# Why does the residual energy after an anneal fall as the inverse square of the logarithm of the cooling time?

## Question

I want to estimate how much energy is left in a model of quenched amorphous silicon after simulated annealing with cooling time $\tau$ and a final relaxation to the nearest minimum. I picture the network as a collection of local bond rearrangements. Each is a two-level system with a splitting $\varepsilon$, a barrier $V$ above its upper state and an attempt frequency $\nu$.

The Huse–Fisher argument says that such a system freezes at $kT^*\approx V/\ln\nu\tau$, and that the sum over splittings leaves a residual energy proportional to $(\ln\nu\tau)^{-2}$. How does this follow from the rate equation, without putting in a sudden freeze by hand? What is the prefactor, and does it depend on the cooling schedule? I would like two independent derivations, with the assumptions of each.

## Answer

With $\rho$ two-level systems per atom and per unit splitting, the residual energy per atom after a slow anneal is

$$E_{\rm res}\simeq\frac{\pi^2}{12}\,\frac{\rho V^2}{(\ln\nu\tau)^2}.$$

The first derivation finds the probability distribution of the temperature at which a single system last equilibrates, and then sums over splittings. The second sums over splittings first and traps the total energy between two thermodynamic bounds, without solving the rate equation.

### Model and conventions

Each rearrangement has a lower minimum at energy 0, an upper minimum at $\varepsilon\ge0$ and a saddle at $\varepsilon+V$. The systems are independent and share the same $V>0$ and $\nu$. Their number per atom with splitting in $d\varepsilon$ is $\rho\,d\varepsilon$, with $\rho$ constant for all $\varepsilon\ge0$.

The downward rate has the Arrhenius form $r=\nu e^{-V/kT}$, where $k$ is Boltzmann's constant. Detailed balance then fixes the upward rate as $re^{-\varepsilon/kT}$. The population $p$ of the upper state obeys

$$\frac{dp}{dt}=-rp+re^{-\varepsilon/kT}(1-p)=-\lambda\,[\,p-f(\varepsilon/kT)\,],\tag{1}$$

with

$$\lambda=r\,(1+e^{-\varepsilon/kT}),\qquad f(x)=\frac1{1+e^x}.$$

The anneal starts in equilibrium at temperature $T_0$. The final relaxation removes the vibrational energy and leaves each system in the well it occupies. Measured from the state with every system in its lower well, the energy per atom is therefore

$$E(t)=\rho\int_0^\infty\varepsilon\,p(\varepsilon,t)\,d\varepsilon.\tag{2}$$

I write $p_{\rm res}$ and $E_{\rm res}$ for the values reached as $T\to0$.

For the cooling I take the family

$$\frac{dT}{dt}=-\frac{T_0}{\tau}\left(\frac{T}{T_0}\right)^{s},\qquad 0\le s\le2.\tag{3}$$

It contains the linear ramp $T_0(1-t/\tau)$ for $s=0$, the exponential $T_0e^{-t/\tau}$ for $s=1$ and the hyperbolic schedule $T_0/(1+t/\tau)$ for $s=2$. The dimensionless variables are

$$y=\frac{V}{kT},\quad y_0=\frac{V}{kT_0},\quad a=\frac{\varepsilon}{V},\quad N=\frac{\nu\tau}{y_0},\quad L=\ln N.$$

The sign $\simeq$ means that the ratio of the two sides tends to 1 as $\tau\to\infty$ at fixed $\nu$, $V$ and $T_0$. Since $L=\ln\nu\tau-\ln y_0$, we have $L\simeq\ln\nu\tau$.

Equation (3) gives $dy/dt=(y_0/\tau)(y/y_0)^{2-s}$. The downward rate, integrated from the moment at which $y$ is reached to the end of the anneal, is then

$$u(y)=\int_{t(y)}^{\rm end}r\,dt=N\int_y^\infty\left(\frac{y_0}{y'}\right)^{2-s}e^{-y'}\,dy'.\tag{4}$$

### Route 1: the statistics of the last reset

This route uses the hyperbolic schedule, $s=2$, for which $r\,dt=Ne^{-y}dy$ and $u=Ne^{-y}$.

**Step 1. Rewrite the hopping as resetting.** Consider a process in which reset events arrive as a Poisson process of rate $\lambda(t)$. At each reset the system forgets its state and draws a new one, choosing the upper state with the equilibrium probability $f$ of that moment. Its upward rate is $\lambda f=re^{-\varepsilon/kT}$ and its downward rate is $\lambda(1-f)=r$. These are the rates of (1), so the two processes have the same populations.

The final state is the outcome of the last draw. Let $Y$ be the value of $y$ at that draw, with $Y=y_0$ if no reset occurs, because the initial state is itself an equilibrium draw. Then

$$p_{\rm res}=\langle f(aY)\rangle,\tag{5}$$

where the average is over the distribution of $Y$.

**Step 2. Find that distribution.** The mean number of resets after the point $y$ is

$$\Lambda(y)=N\int_y^\infty e^{-y'}(1+e^{-ay'})\,dy'=Ne^{-y}\left[1+\frac{e^{-ay}}{1+a}\right].\tag{6}$$

The event $Y\le y$ is the event that none of them occurs, which has the Poisson probability $e^{-\Lambda(y)}$. The density of $Y$ above $y_0$ is thus $Ne^{-y}(1+e^{-ay})e^{-\Lambda}$, and the point $y_0$ carries the weight $e^{-\Lambda(y_0)}$. Insert this in (5), use $(1+e^{-ay})f(ay)=e^{-ay}$, and change the variable to $u$, so that $e^{-ay}=(u/N)^a$:

$$p_{\rm res}=f(ay_0)\,e^{-\Lambda(y_0)}+\int_0^{u_0}\left(\frac uN\right)^{a}\exp\left[-u-\frac{u}{1+a}\left(\frac uN\right)^{a}\right]du.\tag{7}$$

Here $u_0=Ne^{-y_0}$. Equation (7) solves the model for every $\tau$ and $\varepsilon$.

**Step 3. Read off the freezing temperature.** Let $X$ be a random number with density $e^{-X}$ on $X>0$. Define $Y$ by $\Lambda(Y)=X$ if $X<\Lambda(y_0)$, and by $Y=y_0$ otherwise. This reproduces the probability $e^{-\Lambda(y)}$ for $Y\le y$. In the first case the logarithm of (6) gives

$$Y=L-\ln X+\ln\left[1+\frac{e^{-aY}}{1+a}\right].\tag{8}$$

The last term lies between 0 and $\ln2$. From $\langle X^q\rangle=\Gamma(1+q)$, the term $-\ln X$ has mean $\gamma$ (Euler's constant) and variance $\pi^2/6$, whatever the value of $\tau$. The second case has probability at most $e^{-u_0}$, which vanishes as $\tau$ grows.

The centre of the distribution therefore moves out as $L$ while its width stays bounded. The relative width shrinks as $1/L$, and the freeze becomes sharp at

$$kT^*\simeq\frac VL\simeq\frac{V}{\ln\nu\tau}.\tag{9}$$

**Step 4. Find the frozen population.** At fixed $a>0$, multiply (7) by $N^a$. The first term vanishes as $N\to\infty$, because $u_0$ is proportional to $N$. The integrand is bounded by $u^ae^{-u}$ and tends to it, so dominated convergence gives

$$p_{\rm res}\simeq\Gamma(1+a)\,N^{-a}=\Gamma\!\left(1+\frac\varepsilon V\right)\left(\frac{\nu\tau}{y_0}\right)^{-\varepsilon/V}.\tag{10}$$

A single splitting thus leaves a population that falls as the power $(\nu\tau)^{-\varepsilon/V}$.

The exponent goes to zero with the splitting, so small splittings need a second limit, taken at fixed $z=aL\simeq\varepsilon/kT^*$. By (8), $aY=zY/L\to z$ for each $X$, and (5) becomes

$$p_{\rm res}\to f(z)=\frac1{1+N^{\varepsilon/V}}.\tag{11}$$

This is the equilibrium population at $T^*$. It tends to $1/2$ at zero splitting and joins the power law for $z\gg1$.

**Step 5. Sum over splittings.** Equations (2) and (5) give

$$E_{\rm res}=\rho V^2\int_0^\infty a\,\langle f(aY)\rangle\,da.$$

The variable $Y$ depends on $a$, but it is confined by one that does not. With $W=\max(y_0,\,L-\ln X)$, equation (8) implies $W\le Y\le W+\ln2$. Expanding $f$ in powers of $e^{-x}$ gives

$$\int_0^\infty xf(x)\,dx=\sum_{n=1}^\infty\frac{(-1)^{n+1}}{n^2}=\frac{\pi^2}{12}.$$

Since $f$ decreases, doing the $a$ integral before the average yields

$$\frac{\pi^2}{12}\rho V^2\left\langle\frac1{(W+\ln2)^2}\right\rangle\le E_{\rm res}\le\frac{\pi^2}{12}\rho V^2\left\langle\frac1{W^2}\right\rangle.$$

Multiply by $L^2$ and split each average at $X=\sqrt N$. The part with $X>\sqrt N$ contributes at most $(L/y_0)^2e^{-\sqrt N}$ to the average, and this tends to zero. In the other part $W\ge L/2$, so $L^2/W^2$ is bounded by 4, and it tends to 1 for each $X$. Both scaled averages therefore tend to 1, and

$$\boxed{E_{\rm res}\simeq\frac{\pi^2}{12}\,\frac{\rho V^2}{L^2}\simeq\frac{\pi^2}{12}\,\frac{\rho V^2}{(\ln\nu\tau)^2}}\tag{12}$$

One factor $V/L$ is the width of the window of splittings that remain excited, and the other is the scale of the energy each of them holds. Integrating the bare power $N^{-a}$ would give $\rho V^2/L^2$. The factor $\pi^2/12$ comes from the saturation of (11) at small splittings.

**Step 6. The next order.** At fixed $z$, equation (8) reads $Y=L-\ln X+\ln(1+e^{-z})+o(1)$. Expand $f(zY/L)$ to first order in $1/L$. For large $N$ and $X<\sqrt N$, the mean value theorem bounds $L\,|f(zY/L)-f(z)|$ by $ze^{-z/2}(|\ln X|+\ln2)$, so the expansion may be averaged and integrated term by term:

$$\frac{L^2E_{\rm res}}{\rho V^2}=\frac{\pi^2}{12}+\frac1L\int_0^\infty z^2f'(z)\left[\gamma+\ln(1+e^{-z})\right]dz+o(1/L).$$

Integration by parts gives $\int_0^\infty z^2f'\,dz=-\pi^2/6$. For the logarithm, differentiation confirms that $f'\ln(1+e^{-z})=G'$ with

$$G(z)=f(z)-\frac{\ln(1+e^{-z})}{1+e^{-z}}.$$

The fraction expands as $\sum_{n\ge1}(-1)^{n+1}H_ne^{-nz}$, where $H_n$ are the harmonic numbers. With the Euler sum $\sum_{n\ge1}(-1)^{n+1}H_n/n^2=\tfrac58\zeta(3)$,

$$\int_0^\infty z^2G'\,dz=-2\int_0^\infty zG\,dz=-\frac{\pi^2}6+\frac54\zeta(3).$$

The correction can be absorbed into a shift of $L$:

$$E_{\rm res}=\frac{\pi^2}{12}\,\frac{\rho V^2}{(L+b)^2}\,[1+o(1/L)],\qquad b=\gamma+1-\frac{15\,\zeta(3)}{2\pi^2}.\tag{13}$$

Numerically, $b$ = 0.664.

### Route 2: thermodynamics and a heat-flow inequality

This route starts again from (1) to (4) and covers every $s$ from 0 to 2.

**Step 1. The equilibrium energy.** One system has the partition function $1+e^{-\varepsilon/kT}$. Expanding the logarithm and integrating term by term gives the free energy per atom,

$$A(T)=-\rho kT\int_0^\infty\ln(1+e^{-\varepsilon/kT})\,d\varepsilon=-\frac{\pi^2}{12}\rho\,(kT)^2.$$

The equilibrium energy is

$$U=A-T\frac{dA}{dT}=\frac{\pi^2}{12}\rho\,(kT)^2=\frac{\pi^2}{12}\,\frac{\rho V^2}{y^2}.\tag{14}$$

It is the value of (2) when $p=f$. I write it as $U(y)$, with $U_0=U(y_0)$.

**Step 2. The ensemble lags behind equilibrium.** By (1), the lag $\delta=p-f$ obeys

$$\frac{d\delta}{dt}+\lambda\delta=-\frac{df}{dt}.$$

During cooling the right side is non-negative, so $\delta\exp\int_0^t\lambda\,dt'$ cannot decrease. It starts at zero, and hence $p\ge f$ throughout. Equation (1) then shows that $p$ cannot increase. For the total energy this means

$$U\le E\le U_0.$$

**Step 3. Bound the heat flow.** Dropping the upward term in (1) gives $dp/dt\ge-rp$. Using $\lambda\ge r$ together with $p\ge f$ gives $dp/dt\le-r(p-f)$. The rate $r$ does not depend on the splitting, because the barrier is measured from the upper state. Both inequalities can therefore be multiplied by $\rho\varepsilon$ and integrated over $\varepsilon$:

$$-rE\le\frac{dE}{dt}\le-r\,(E-U).\tag{15}$$

The individual populations have dropped out. The left inequality limits how fast the ensemble can release heat, and the right one forces it to release heat while it is above equilibrium.

**Step 4. Integrate the inequalities.** By (4), $du/dt=-r$, and $u=0$ at the end of the anneal. The left inequality in (15) says

$$\frac{d}{dt}\left(Ee^{-u}\right)=\left(\frac{dE}{dt}+rE\right)e^{-u}\ge0.$$

Starting from any point $y_2\ge y_0$, where $E\ge U(y_2)$, we get $E_{\rm res}\ge U(y_2)e^{-u(y_2)}$.

For the other side, choose any point $y_1\ge y_0$. At all later times $U\le U(y_1)$, so the right inequality gives

$$\frac{d}{dt}\left\{[E-U(y_1)]\,e^{-u}\right\}\le r\,[U-U(y_1)]\,e^{-u}\le0.$$

At $y_1$ the square bracket on the left is at most $U_0$. Together the two results are

$$U(y_2)\,e^{-u(y_2)}\le E_{\rm res}\le U(y_1)+U_0\,e^{-u(y_1)}.\tag{16}$$

The points $y_1$ and $y_2$ are free. By (14), the ratio of the upper bound to the lower is $(y_2/y_1)^2e^{u(y_2)}[1+(y_1/y_0)^2e^{-u(y_1)}]$. The bounds therefore close if $(y_1/y_0)^2e^{-u(y_1)}$ and $u(y_2)$ tend to zero while $y_1/y_2$ tends to 1.

**Step 5. Choose the two points.** In (4), the factor $(y_0/y')^{2-s}$ lies between $(y_0/y')^2$ and 1. Replacing it by 1 gives an upper bound on $u$. Keeping just the interval from $y$ to $y+1$ and using $1-e^{-1}>1/2$ gives a lower bound:

$$\frac12\left(\frac{y_0}{y+1}\right)^2e^{L-y}\le u(y)\le e^{L-y}.$$

Take

$$y_1=L-4\ln L,\qquad y_2=L+\ln L,$$

with $L$ large enough that $y_0\le y_1\le L-1$. Then $u(y_1)\ge y_0^2L^2/2$ and $u(y_2)\le1/L$. Substituting these and (14) into (16) gives

$$\frac{e^{-1/L}}{\left(1+\frac{\ln L}{L}\right)^2}\le\frac{12L^2E_{\rm res}}{\pi^2\rho V^2}\le\frac1{\left(1-\frac{4\ln L}{L}\right)^2}+\frac{L^2}{y_0^2}\,e^{-y_0^2L^2/2}.$$

Both sides tend to 1, so

$$\boxed{E_{\rm res}=\frac{\pi^2}{12}\,\frac{\rho V^2}{L^2}\left[1+O\!\left(\frac{\ln L}{L}\right)\right]}\tag{17}$$

This agrees with (12), prefactor included, and shows that the leading term is the same for all the schedules (3). If $T^*$ is now defined as the temperature whose equilibrium energy equals $E_{\rm res}$, comparison with (14) gives $kT^*\simeq V/L$, which is (9).

**Step 6. Recover the populations.** Steps 3 and 4 also hold for one system, with $p$ in place of $E$ and $f$ in place of $U$. The initial population is at most $1/2$, so

$$f(ay_2)\,e^{-1/L}\le p_{\rm res}\le f(ay_1)+\tfrac12e^{-y_0^2L^2/2}.$$

At fixed $z=aL$ both sides tend to $f(z)$, which is (11). At fixed $a>0$ their logarithms, divided by $L$, both tend to $-a$. This is the exponent of the power law (10).

### The two routes in numbers

Take a model of the amorphous network with an assumed barrier $V$ = 0.5 eV and an assumed density $\rho$ = 0.1 per eV per atom. As the attempt frequency I assume the transverse optical phonon frequency of crystalline silicon. Its compiled wavenumber of 517 cm⁻¹ (Ioffe Institute) gives $\nu$ = 15.5 THz. The anneal is hyperbolic and starts at $T_0$ = 1500 K, so $y_0$ = 3.87. All the entries below are results for this model.

The column "Integral" is the numerical integral of (7) over splittings. The last two columns are the bounds (16). For $s=2$ we have $u=e^{L-y}$, and I evaluate them at $y_2=L+\ln L$ and $y_1=L-\ln L$, where $u=1/L$ and $u=L$ respectively. Energies are in meV per atom.

| $\tau$ (s) | $L$ | $V/kL$ (K) | Eq. (12), with $L$ | Eq. (13) | Integral | Lower | Upper |
|---|---|---|---|---|---|---|---|
| 1 × 10⁻⁹ | 8.30 | 699 | 0.299 | 0.256 | 0.271 | 0.168 | 0.539 |
| 1 × 10⁻⁶ | 15.2 | 382 | 0.0890 | 0.0817 | 0.0832 | 0.0599 | 0.132 |
| 1 | 29.0 | 200 | 0.0244 | 0.0233 | 0.0235 | 0.0189 | 0.0312 |

In each row the integral from route 1 lies between the bounds from route 2. It exceeds (13) by 6.0% in the first row and by 0.57% in the last. Between those rows the cooling time grows by a factor of 1 × 10⁹, while the residual energy falls by a factor of 11.6.

Compared with the leading law (12), the shifted law (13) lies closer to the three integrated values, as the plot of $E_{\rm res}$ against $\tau$ shows for the hyperbolic anneal with $V$ = 0.5 eV, $\rho$ = 0.1 per eV per atom, $\nu$ = 15.5 THz and $T_0$ = 1500 K. Both laws run between the bounds (16), which close in slowly as $\tau$ grows. A power of $\tau$ would be a straight line on these logarithmic axes, whereas the curves flatten, so each further decade of cooling time removes a smaller fraction of the remaining energy.

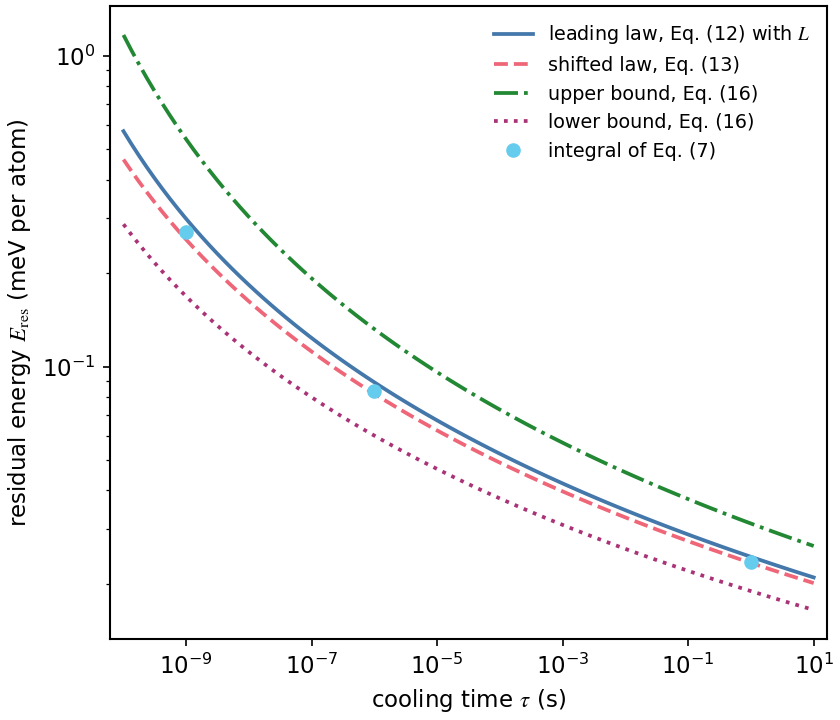

Inverting the leading law gives the cost of a target energy:

$$\ln\nu\tau\simeq\pi V\sqrt{\frac{\rho}{12E_{\rm res}}}.$$

For a linear ramp integrated with a fixed time step, the logarithm of the number of steps therefore grows as $E_{\rm res}^{-1/2}$. Halving the leading term requires $L\to\sqrt2\,L$, which multiplies $\tau$ by $N^{\sqrt2-1}$. That factor is 31 from the first row and 540 from the second.

### What each route assumes

**Both routes** assume independent two-level systems, the Markov rate equation (1), and Arrhenius rates whose $\nu$, $V$ and $\varepsilon$ stay fixed during cooling. Both use a constant density of splittings down to zero. Both take $\tau\to\infty$ at fixed $y_0$, so that $L\gg y_0$ and the anneal starts well above the freezing temperature.

**Route 1** adds the hyperbolic schedule, which puts $\Lambda$ in the closed form (6). The reset process adds no physical assumption, since it has the same transition rates as (1). The equilibrium start enters (7) through a term weighted by $e^{-\Lambda(y_0)}\le e^{-u_0}$, so any other initial state of finite energy gives the same (12) and (13). In return for fixing the schedule, this route yields the distribution of freezing temperatures, the factor $\Gamma(1+a)$ in (10) and the shift $b$.

The hyperbolic schedule reaches zero temperature at infinite time, but it can be cut off. Step 4 of route 2 shows that the cooling after a point $y$ lowers the energy by a factor between $e^{-u(y)}$ and 1. Stopping at $y=2L$ makes this factor at least $e^{-1/N}$. The duration is then $t_f=\tau(2L/y_0-1)$, for which $\ln\nu t_f\simeq L$, so (12) also holds with the duration in place of $\tau$.

**Route 2** needs monotonic cooling from an equilibrium start, to obtain $p\ge f$. It also needs a downward rate common to all splittings, to close the inequality (15). The schedule enters (16) through $u(y)$, and the density of splittings enters through $U(y)$. This route does not determine $b$, but changing either input gives further results.

*Other schedules.* Consider any continuous, monotonic cooling from $T_0$ to zero in a time $t_f$. Put $\ell=\ln\nu t_f$ and $y_2=\ell+\ln\ell$, with $t_f$ long enough that $y_2\ge y_0$. Beyond that point $r\le1/(\ell t_f)$, so $u(y_2)\le1/\ell$ and

$$E_{\rm res}\ge\frac{\pi^2}{12}\,\frac{\rho V^2\,e^{-1/\ell}}{(\ell+\ln\ell)^2}.$$

No such schedule improves on the leading term, and by (17) the linear ramp attains it.

*Other densities.* If the density is proportional to $\varepsilon^\mu$ with $\mu>-1$, rescaling $\varepsilon$ by $kT$ gives $U\propto T^{2+\mu}$. The same $y_1$ and $y_2$ then give $E_{\rm res}\propto(\ln\nu\tau)^{-(2+\mu)}$. If instead the density is constant above a gap $\varepsilon_{\min}$ and zero below it, $U$ lies between one half and one times $\rho kT(\varepsilon_{\min}+kT)e^{-\varepsilon_{\min}/kT}$. The bounds then give $(\ln E_{\rm res})/L\to-\varepsilon_{\min}/V$, a power law in $\tau$. The exponent 2 of the logarithm thus expresses a finite, nonzero density at zero splitting.

*A spread of barriers.* Let $V$ be distributed, independently of $\varepsilon$, over a finite interval bounded away from zero. Then $y_0$ stays in such an interval too, and (17) holds uniformly in $V$. Averaging over barriers, denoted by an overbar, gives

$$E_{\rm res}\simeq\frac{\pi^2}{12}\,\frac{\rho\,\overline{V^2}}{(\ln\nu\tau)^2}.$$